## Retiming against ideal skew in a bit-serial loop

A model carry loop of a bit-serial adder has 7 identical gates in series and 3 registers, so three interleaved words share the gates. Each gate has an assumed delay of 12 ps. The clock period can be set in two ways: the registers stay in place and each receives its own clock offset, or all receive the same clock edge and the registers are moved between gates.

**Question.** From this baseline, one thing is changed at a time. How do the best skewed period and the best retimed period respond?

- **A.** Each gate is divided into two gates of half the delay, with a permitted register position between them.
- **B.** The logic is rewritten with one gate fewer.
- **C.** One more identical gate is inserted.
- **D.** One gate becomes slower by an assumed 3 ps.
- **E.** One gate becomes slower by an assumed 30 ps.

The number of registers stays at three throughout.

### Premises and result

Consider a finite closed circuit of gates $v$ with fixed delays $d(v)>0$. A connection $e$ from gate $u$ to gate $v$ carries $w(e)\ge 0$ registers. The circuit has at least one cycle, and every cycle holds at least one register. Registers are edge-triggered with zero setup time and zero clock-to-output delay. Wires have no delay, clock offsets are unrestricted, and hold constraints are not imposed. A register can't be placed inside a gate.

Let $T_{\rm skew}$ be the least period with free offsets, $T_{\rm retime}$ the least period with a common clock edge and free retiming, and $d_{\max}$ the largest gate delay. Then

$$T_{\rm skew}=\max_{\text{cycles}}\frac{\text{total gate delay}}{\text{number of registers}},\qquad T_{\rm skew}\le T_{\rm retime}<T_{\rm skew}+d_{\max}.$$

**Skew.** If register $i$ has offset $s_i$ and the longest register-free path from $i$ to $j$ has delay $D_{ij}$, setup requires $s_i+D_{ij}\le s_j+T$. Around a cycle the offsets cancel, which leaves total delay $\le T\times$ number of registers. Conversely, if this holds on every cycle, no cycle of the constraint graph with weights $D_{ij}-T$ has positive weight. Longest-path values then exist and serve as offsets.

**Lower bound.** Retiming assigns an integer $r(v)$ to each gate and changes the register counts to

$$w_r(e)=w(e)+r(v)-r(u)\ge 0 .$$

Around a cycle the $r$ terms cancel, so the register count is conserved. With a common clock edge, the registers cut the cycle into as many segments as there are registers, each no longer than the period. Hence the period is at least the cycle's ratio of delay to register count.

**Upper bound.** Set $T=T_{\rm skew}$. No cycle has positive weight when connection $e$ from $u$ to $v$ is given the weight $d(v)-Tw(e)$, so numbers $a(v)$ exist with

$$a(v)\ge a(u)+d(v)-T\,w(e).$$

Choose $r(v)=\lfloor a(v)/T\rfloor$. Dividing the inequality by $T$ gives $a(v)/T+w(e)>a(u)/T$, and taking floors gives $w_r(e)\ge 0$: the retiming is legal. Now let $p$ be a path from $u$ to $v$ that is register-free after retiming. Its original register count is $r(u)-r(v)$. Summing the inequalities along $p$ yields

$$\frac{d(p)-d(u)}{T}\le\left[\frac{a(v)}{T}-r(v)\right]-\left[\frac{a(u)}{T}-r(u)\right]<1,$$

because both brackets lie in $[0,1)$. Thus $d(p)<T+d(u)\le T_{\rm skew}+d_{\max}$ for every such path, which proves the bound.

**Equal gates.** If all gates have delay $d$, every path delay is a multiple of $d$, and so is $T_{\rm retime}$. The half-open interval $[T_{\rm skew},T_{\rm skew}+d)$ contains exactly one such multiple, so

$$T_{\rm retime}=d\left\lceil \frac{T_{\rm skew}}{d}\right\rceil .$$

### The baseline

For a single loop of $n$ equal gates and $W$ registers, $T_{\rm skew}=nd/W$ and $T_{\rm retime}=d\lceil n/W\rceil$. Here these are 28.0 ps and 36.0 ps.

The proof also constructs the retiming. Number the gates 1 to 7 and start with all three registers on the connection from gate 7 to gate 1. The choice $a(k)=kd$ satisfies all the inequalities and gives $r(k)=\lfloor 3k/7\rfloor=0,0,1,1,2,2,3$. The registers move to the connections 2→3, 4→5 and 6→7, and the segments contain two, two and three gates. The longest segment sets the retimed period.

With the registers left in these places, skew gives each segment a time equal to its delay at a period of 28.0 ps. Let the register that launches the three-gate segment have offset zero. The next two registers in signal order take offsets of 8.0 ps and 4.0 ps.

### Prediction by reasoning

The skewed period depends on total delay alone when $W$ is fixed: it changes by one third of any added or removed delay. The retimed period must lie in the window set by the theorem. It also can't fall when a gate is slowed or inserted: undoing that change in the best new arrangement, with all registers kept, lengthens no segment.

**A.** Total delay is unchanged, so skew gains nothing. The largest gate delay is halved, and the window becomes 28.0 ps up to, but excluding, 34.0 ps. The old retimed period lies above it. Retiming must improve, by more than 2.0 ps and at most 8.0 ps.

**B.** The skewed period falls by $d/3$. The new window ends at 36.0 ps, which is the old retimed period and is excluded. The retimed period must therefore fall, by at most 12.0 ps.

**C.** The skewed period rises by $d/3$. The retimed period can't fall, and the window limits its rise to less than 8.0 ps.

**D.** The skewed period rises by one third of the slowdown. The retimed period rises by less than 8.0 ps, and a zero response is allowed.

**E.** The slow gate is indivisible, so the retimed period is at least its delay, 42.0 ps. It must rise by at least 6.0 ps.

### Prediction by calculation

In A to C all gates are equal, so the ceiling formula applies. In A it has $2n$ gates of delay $d/2$; in B and C it has $n-1$ and $n+1$ gates of delay $d$.

For D and E, let the slowdown be $x$. Seven gates in three segments put at least three gates into one segment, so the period is at least $3d$. It is also at least $d+x$. Both bounds are met together by giving the slow gate a segment of its own and dividing the other six gates three and three. A loop permits this placement, since retiming can reach any distribution of its conserved registers. Therefore

$$T_{\rm skew}=\frac{7d+x}{3},\qquad T_{\rm retime}=\max(3d,\;d+x).$$

| Case | $T_{\rm skew}$ (ps) | Change (ps) | $T_{\rm retime}$ (ps) | Change (ps) |
|---|---:|---:|---:|---:|
| Baseline | 28.0 | – | 36.0 | – |
| A: gates divided | 28.0 | 0 | 30.0 | −6.0 |
| B: one gate fewer | 24.0 | −4.0 | 24.0 | −12.0 |
| C: one gate more | 32.0 | +4.0 | 36.0 | 0 |
| D: small slowdown | 29.0 | +1.0 | 36.0 | 0 |
| E: large slowdown | 38.0 | +10.0 | 42.0 | +6.0 |

Every entry agrees with the sign and limits found by reasoning. In B, removing one gate lowers the retimed period by a whole gate delay, three times the gain under skew. In C, the added gate enters a two-gate segment and leaves the longest segment unchanged.

The slowdown formula separates two regimes. For $0\le x\le 2d$, the retimed period stays at $3d$ while the skewed period rises with slope $1/3$. At $x=2d$, which is 24.0 ps, the two periods coincide. Beyond it, the retimed period rises with slope 1, and the difference is

$$T_{\rm retime}-T_{\rm skew}=\frac{2}{3}(x-2d).$$

This difference stays below the slow gate's delay $d+x$, as the theorem requires.

The retimed period stays flat until the rising skewed period meets it at $x=2d$, then climbs more steeply and pulls away again. Both periods are plotted against the slowdown $x$ of one gate, in a loop of 7 gates and 3 registers with $d$ fixed at 12 ps.

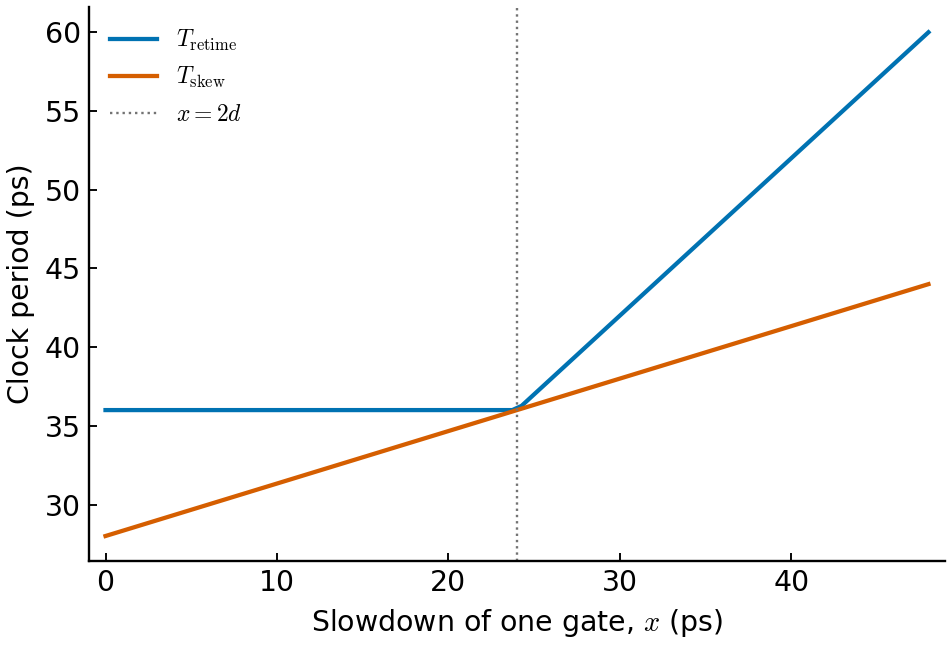

